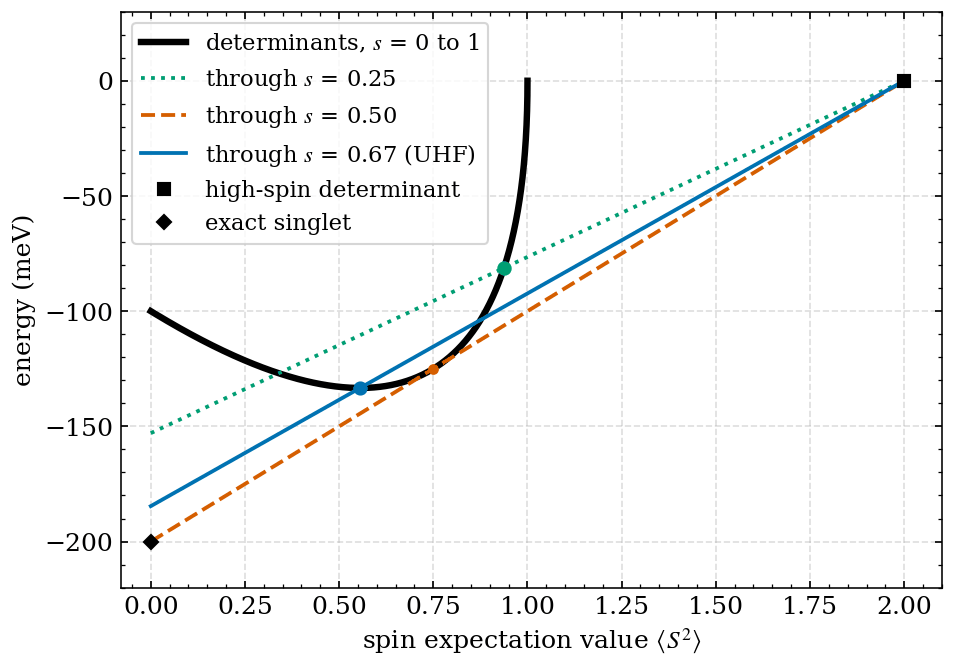

**Need.** A model of two coupled magnetic sites, each contributing one electron, requires the energy of its singlet (spins paired) relative to its triplet (spins parallel). The error may be at most 10 meV. The only trial state allowed is a single determinant: one spin-up orbital leaning towards one site and its mirror image, for spin down, leaning towards the other. The model is a Hubbard dimer with hopping $t=200$ meV and on-site repulsion $U=600$ meV.

**Setting to choose.** The overlap $s$ of the two orbitals. At $s=0$ each electron keeps to its own site; at $s=1$ both share one orbital. The black curve shows every choice, with

$$E(s)=-2ts+\tfrac{U}{2}s^2,\qquad \langle S^2\rangle=1-s^2 .$$

**How the correction works.** Each determinant with $s<1$ mixes singlet and triplet. The two parts do not interact, so the energy of the mixture lies on a straight line between theirs. In this dimer the triplet part has the same energy as the black square. A line from the square through the chosen determinant therefore reaches the energy of its pure singlet part at $\langle S^2\rangle=0$:

$$E_\text{singlet}(s)=\frac{2E(s)}{1+s^2}.$$

**Test the standard setting.** Unrestricted Hartree–Fock (UHF) picks the lowest point of the black curve, the blue dot. Follow the blue line to the left edge and compare its end with the black diamond, the exact singlet. The distance exceeds the allowance, so UHF is rejected.

**Find a better one.** Pivot a ruler about the square and lower its left end for as long as it still meets the black curve. The last contact is a tangency, and the dashed line shows it. Its dot lies higher than the UHF dot, yet its line ends lower. UHF lowers the energy of the whole mixture, which it can do partly by increasing the singlet share. The tangent lowers the energy of the singlet part itself.

**Margin.** Now set the ruler from the square to $-190$ meV on the left edge, the limit of the tolerance. It cuts the black curve twice, and every determinant between the cuts is acceptable. Setting $2E(s)/(1+s^2)=-190$ meV gives

$$790s^2-800s+190=0,\qquad s\approx0.38\ \text{and}\ 0.63 .$$

**Choice: $s=0.50$**, with room for an error of 0.12 downwards or 0.13 upwards. The window is this wide because the line is tangent: a small error in $s$ affects the singlet energy only in second order. Halving the error in $s$ cuts the energy error to about a quarter.

For another $U/t$ the number 0.50 must be found afresh, by minimizing the energy after the spin correction instead of before it. In molecules with more orbitals, the triplet part may differ in energy from the high-spin determinant, and the pivot is then no longer exact.